# Critical vapour pressure for a circular delamination

A polymer solder mask covers a rigid laminate. Under one circular patch the bond is missing, and water vapour trapped there pushes the mask upward. The task is to find the pressure at which the patch begins to spread. At each **Predict** prompt, cover the lines below it and write down an answer first.

## 1. Premises and conventions

The patch has radius $a$, and $r$ is the distance from its centre. The mask has thickness $h$, and $w(r)$ is its upward deflection. The derivation uses these premises:

1. The mask is a homogeneous, isotropic, linearly elastic plate with Young's modulus $E$ and Poisson's ratio $\nu$. Both are constants that represent the polymer's response at the temperature and over the time of loading.
2. The plate is thin, $h\ll a$, its slopes are small, and transverse shear strain is neglected.
3. The deflection is small compared with $h$, so the energy of stretching the mid-plane is neglected. Section 7 derives a bound on this energy.
4. The mask has no residual stress. The laminate is rigid and the mask outside the patch stays flat, so the rim is clamped: $w(a)=0$ and $w'(a)=0$.
5. The vapour pressure $p_v$ is uniform in the pocket, and the pressure outside is $p_0$. The load is the difference
$$p=p_v-p_0\ge 0 .$$
6. The patch stays circular as it grows. Creating unit area of delamination costs a constant energy $\Gamma$, the interface toughness.

The energy release rate $G$ is the potential energy released per unit of new delaminated area. The patch can grow when $G$ reaches $\Gamma$.

## 2. The energy of bending

Let $z$ be the height above the mid-plane. In a thin plate without transverse shear, a point at height $z$ moves radially by $-z\,w'$. The radial and circumferential strains are therefore
$$\varepsilon_r=-z\,w'',\qquad \varepsilon_t=-z\,\frac{w'}{r}.$$

Write $\kappa_r=w''$ and $\kappa_t=w'/r$ for the two curvatures. In plane stress the elastic energy per unit volume is
$$\frac{E}{2(1-\nu^2)}\left(\varepsilon_r^2+\varepsilon_t^2+2\nu\,\varepsilon_r\varepsilon_t\right).$$

**Predict.** Which power of $h$ appears after integration through the thickness?

Each term carries $z^2$, and $\int_{-h/2}^{h/2}z^2\,dz=h^3/12$. The energy per unit plate area is thus
$$\frac{D_b}{2}\left(\kappa_r^2+\kappa_t^2+2\nu\,\kappa_r\kappa_t\right),\qquad D_b=\frac{Eh^3}{12(1-\nu^2)} .$$

The constant $D_b$ is the bending stiffness. To simplify the bracket, write it as
$$(\kappa_r+\kappa_t)^2-2(1-\nu)\,\kappa_r\kappa_t .$$

The last term integrates over the patch to a multiple of
$$\int_0^a w''\,\frac{w'}{r}\,r\,dr=\frac12\Big[w'^2\Big]_0^a=0 .$$

It vanishes because the slope is zero at the clamped rim and, by symmetry, at the centre. The total bending energy is then
$$U=\pi D_b\int_0^a f^2\,r\,dr,\qquad f=w''+\frac{w'}{r}=\frac1r\,(r\,w')' .$$

Poisson's ratio now enters through $D_b$ alone.

## 3. The equation of equilibrium

When the pocket volume increases by $dV$, the vapour and the outside atmosphere together do net work $p\,dV$ on the plate. At fixed $p$ the potential energy is
$$\Pi=U-pV,\qquad V=2\pi\int_0^a w\,r\,dr .$$

Equilibrium makes $\Pi$ stationary. Replace $w$ by $w+\epsilon\,\eta$, where $\eta$ is smooth and satisfies the clamped conditions $\eta(a)=\eta'(a)=0$. The part of $\Pi$ linear in $\epsilon$ must vanish:
$$D_b\int_0^a f\,(r\eta')'\,dr-p\int_0^a\eta\,r\,dr=0 .$$

**Predict.** How can the derivatives be removed from $\eta$?

Integrate by parts twice:
$$\int_0^a f\,(r\eta')'\,dr=\Big[f\,r\,\eta'\Big]_0^a-\Big[r f'\eta\Big]_0^a+\int_0^a (r f')'\,\eta\,dr .$$

The boundary terms vanish at $r=a$ by the clamped conditions on $\eta$, and at $r=0$ because of the factor $r$ and the smoothness of $w$. What remains must be zero for every admissible $\eta$, so
$$\frac{D_b}{r}\,(r f')'=p .$$

## 4. The deflected shape

Integrate once:
$$r f'=\frac{p\,r^2}{2D_b}+c_1 .$$

At $r=0$ the left side vanishes, which gives $c_1=0$. A second integration yields
$$f=\frac{p\,r^2}{4D_b}+c_2 .$$

Insert $f=(r w')'/r$, multiply by $r$ and integrate again. The new constant vanishes because $r w'=0$ at the centre:
$$w'=\frac{p\,r^3}{16D_b}+\frac{c_2\,r}{2} .$$

**Predict.** Which rim condition fixes $c_2$?

The slope vanishes at $r=a$, so $c_2=-p\,a^2/(8D_b)$ and
$$w'=-\frac{p\,r\,(a^2-r^2)}{16D_b} .$$

A last integration with $w(a)=0$ gives
$$w(r)=\frac{p\,(a^2-r^2)^2}{64D_b},\qquad w_0=w(0)=\frac{p\,a^4}{64D_b} .$$

The volume under this shape follows with the substitution $s=a^2-r^2$, for which $r\,dr=-ds/2$:
$$V=\frac{2\pi p}{64D_b}\cdot\frac12\int_0^{a^2}s^2\,ds=\frac{\pi p\,a^6}{192D_b} .$$

Thus $V=Cp$, with the compliance
$$C(a)=\frac{\pi a^6}{192D_b} .$$

## 5. The energy released by growth

The constant $c_2$ also gives $f=p(2r^2-a^2)/(8D_b)$. With $q=r^2$ the bending energy becomes
$$U=\frac{\pi p^2}{64D_b}\cdot\frac12\int_0^{a^2}(2q-a^2)^2\,dq=\frac{\pi p^2a^6}{384D_b}=\frac12\,pV .$$

**Predict.** Does the potential energy at fixed pressure rise or fall when the patch grows?

It is
$$\Pi=U-pV=-\frac12\,pV=-\frac{\pi p^2a^6}{384D_b},$$
which falls as $a$ increases. The bending energy rises, but the pressure supplies twice that rise as work.

The patch area is $A=\pi a^2$, so $dA=2\pi a\,da$. The energy release rate is therefore
$$G=-\frac{1}{2\pi a}\left(\frac{\partial\Pi}{\partial a}\right)_p=\frac{1}{2\pi a}\cdot\frac{6\pi p^2a^5}{384D_b}=\frac{p^2a^4}{128D_b}.$$

The curvature at the rim gives a second form of this result. Differentiating $w'$ gives $w''(a)=p\,a^2/(8D_b)$, while $\kappa_t(a)=0$. The rim bending moment per unit length has magnitude $M=D_b\,w''(a)=p\,a^2/8$, and hence
$$G=\frac{M^2}{2D_b} .$$

### Does it matter that the vapour is trapped?

The derivative above was taken at fixed pressure. A sealed pocket with a fixed amount of vapour loses pressure when it expands.

**Predict.** Does this change the formula for $G$ at a given $p$ and $a$?

Let the temperature be fixed, and let $F(V)$ be the Helmholtz energy of the vapour, with $dF/dV=-p_v$. The bending energy of a plate that encloses volume $V$ is $V^2/(2C)$, because minimising $U$ at given $V$ leads to the same plate equation, with $p$ as the multiplier of the volume constraint. The total potential energy is
$$\Phi(V,a)=\frac{V^2}{2C(a)}+F(V)+p_0V .$$

Equilibrium requires $\partial\Phi/\partial V=V/C-p_v+p_0=0$, which again gives $V=Cp$. Along equilibrium states the change of $V$ therefore contributes nothing to $d\Phi$ at first order. What remains is the derivative at fixed $V$:
$$G=-\frac{1}{2\pi a}\left(\frac{\partial\Phi}{\partial a}\right)_V=\frac{V^2}{2C^2}\,\frac{1}{2\pi a}\frac{dC}{da}=\frac{p^2}{2}\cdot\frac{a^4}{64D_b}=\frac{p^2a^4}{128D_b} .$$

The formula is unchanged. The supply of vapour determines how $p$ evolves during growth, and that decides what happens after the onset.

## 6. The critical pressure

Set $G=\Gamma$ and take the positive root:
$$\boxed{\,p_c=\frac{\sqrt{128\,D_b\,\Gamma}}{a^2}\,},\qquad p_{v,c}=p_0+p_c .$$

The first expression is the critical overpressure. The second is the critical absolute vapour pressure.

**Predict.** What happens to $p_c$ if the patch radius doubles? What happens if the mask thickness doubles?

Doubling $a$ divides $p_c$ by 4. Doubling $h$ multiplies $D_b$ by 8, and therefore multiplies $p_c$ by $\sqrt8$.

### After the onset: two kinds of supply

**Fixed vapour pressure.** Suppose that pure liquid water remains in the pocket, with a flat surface and in equilibrium with its vapour at fixed temperature. Then $p_v$ is fixed, and so is $p$. Since $G\propto a^4$, a small advance from $G=\Gamma$ raises $G$ above $\Gamma$. Growth at fixed pressure is unstable.

**Fixed amount of vapour.** Now suppose that all the water is vapour, that it behaves as an ideal gas of $n$ moles at temperature $T$, and that the pocket has no volume besides the one under the deflected mask. Then
$$nRT=(p_0+p)\,Cp .$$

**Predict.** Does $G$ rise or fall as this sealed pocket spreads?

Define $g=p\,a^2$, so that $G=g^2/(128D_b)$. Substituting $p=g/a^2$ gives
$$nRT=\frac{\pi}{192D_b}\left(p_0\,g\,a^4+g^2a^2\right).$$

The right side increases with $g$ and with $a$. If $a$ grows while $nRT$ stays fixed, $g$ must fall, and $G$ falls with it. Growth with a fixed amount of vapour is stable: more vapour is needed to carry it on.

During slow growth at $G=\Gamma$, the value of $g$ stays at $\sqrt{128D_b\Gamma}$. The amount of vapour that holds a patch of radius $a$ at the onset is therefore
$$n_c=\frac{(p_0+p_c)\,\pi a^6p_c}{192\,D_b\,RT} .$$

## 7. A bound for the small-deflection premise

A deflected plate also stretches. How much energy could that add?

The actual in-plane displacement minimises the stretching energy for the given $w$. Any other displacement that vanishes at the rim therefore gives an upper bound. Choose zero in-plane displacement everywhere. The mid-plane strains are then $\varepsilon_r=w'^2/2$ and $\varepsilon_t=0$, so
$$U_s\le\frac{Eh}{2(1-\nu^2)}\int_0^a\frac{w'^4}{4}\,2\pi r\,dr .$$

**Predict.** If $w$ is proportional to $w_0$, how does the ratio $U_s/U$ depend on $w_0$?

The bound contains $w_0^4$ and the bending energy contains $w_0^2$, so the ratio of the two goes as $w_0^2$. For the coefficient, use $Eh/(1-\nu^2)=12D_b/h^2$ and $w'=-4w_0\,r(a^2-r^2)/a^4$. With $q=r^2$,
$$\int_0^a r^5(a^2-r^2)^4\,dr=\frac12\int_0^{a^2}q^2(a^2-q)^4\,dq=\frac{a^{14}}{210} .$$

The bound and the bending energy become
$$U_s\le\frac{128\pi}{35}\,\frac{D_b\,w_0^4}{h^2a^2},\qquad U=\frac{32\pi}{3}\,\frac{D_b\,w_0^2}{a^2},$$
and their quotient is
$$\frac{U_s}{U}\le\frac{12}{35}\left(\frac{w_0}{h}\right)^2 .$$

At the onset the deflection follows from $p=p_c$:
$$w_0=\frac{p_c\,a^4}{64D_b}=\frac{a^2}{8}\sqrt{\frac{2\Gamma}{D_b}} .$$

A larger patch thus needs less pressure to grow, but it bulges more when it does.

## 8. Numerical illustration: solder mask over a moisture pocket

Take a model mask of thickness 40 µm over a circular pocket of radius 0.3 mm. The temperature is 500 K and the outside pressure is 0.1 MPa. The assumed mask properties at this temperature are $E=$ 1 GPa and $\nu=$ 0.4, and the assumed interface toughness is $\Gamma=$ 1 J/m². The results belong to this model, not to a particular commercial mask.

**Step 1: bending stiffness.** From $D_b=Eh^3/[12(1-\nu^2)]$,
$D_b=$ 6.35 × 10⁻⁶ J, where 1 J = 1 N m.

**Step 2: critical pressure.** The boxed formula gives an overpressure $p_c=$ 0.317 MPa. The absolute vapour pressure at the onset is $p_{v,c}=$ 0.417 MPa.

**Step 3: deflection.** The centre of the mask has risen by $w_0=$ 6.31 µm, so $w_0/h=$ 0.158. The stretching energy of this shape is at most a fraction 0.00854 of its bending energy.

**Step 4: trapped water.** Treat the water as an ideal gas, with no liquid left and no volume besides the one under the bulge. The bulge then holds $n_c=$ 5.97 × 10⁻¹¹ mol of vapour. With a molecular mass of 18.015 amu, this is 1.07 × 10⁻⁹ g of water.

**Predict.** Moisture now diffuses in slowly at the same temperature until the amount of vapour has doubled. Does the patch area double as well?

Write $\lambda=p_0/p_c$ and let $y$ be the ratio of the new area to the old. During growth at $G=\Gamma$ the overpressure is $p_c/y$, and the volume grows as $a^6p$, that is, by the factor $y^2$. The gas law then requires
$$\lambda y^2+y=2(1+\lambda),\qquad y=\frac{-1+\sqrt{1+8\lambda(1+\lambda)}}{2\lambda} .$$

Here $y=$ 1.71, so the area less than doubles. The radius reaches 0.392 mm, and the overpressure has dropped to 0.185 MPa. At this larger size the bound on the stretching fraction is 0.0250.

The plot below shows $G$ against the patch radius for this mask at 500 K and an outside pressure of 0.1 MPa, with either the overpressure or the amount of vapour held fixed at its onset value for the original pocket, and with that amount doubled. At a radius of 0.3 mm the fixed-pressure curve rises through $\Gamma$, so growth runs away, while the curve for the fixed amount $n_c$ falls through it, so growth stops. Doubling the amount moves the falling curve's crossing with $\Gamma$ out to 0.392 mm.

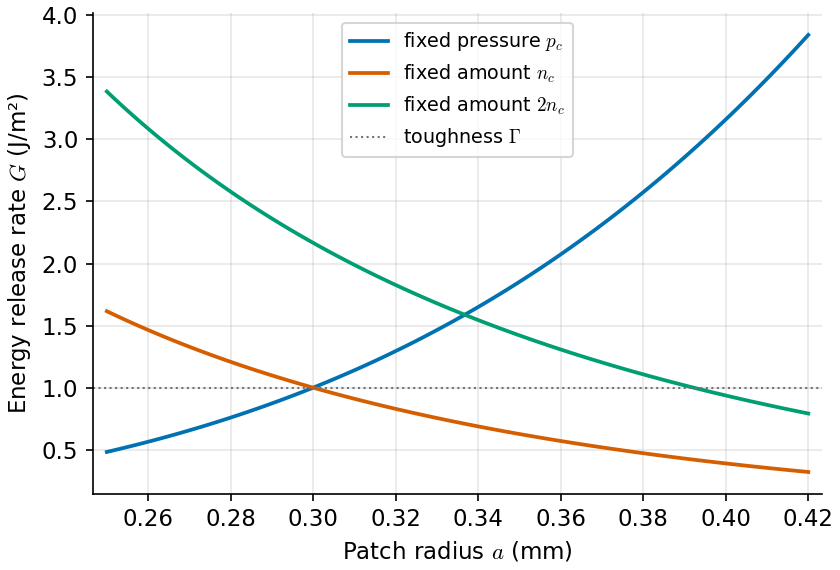

For the original pocket, the model's critical overpressure is **0.317 MPa**, and its critical absolute vapour pressure is **0.417 MPa**.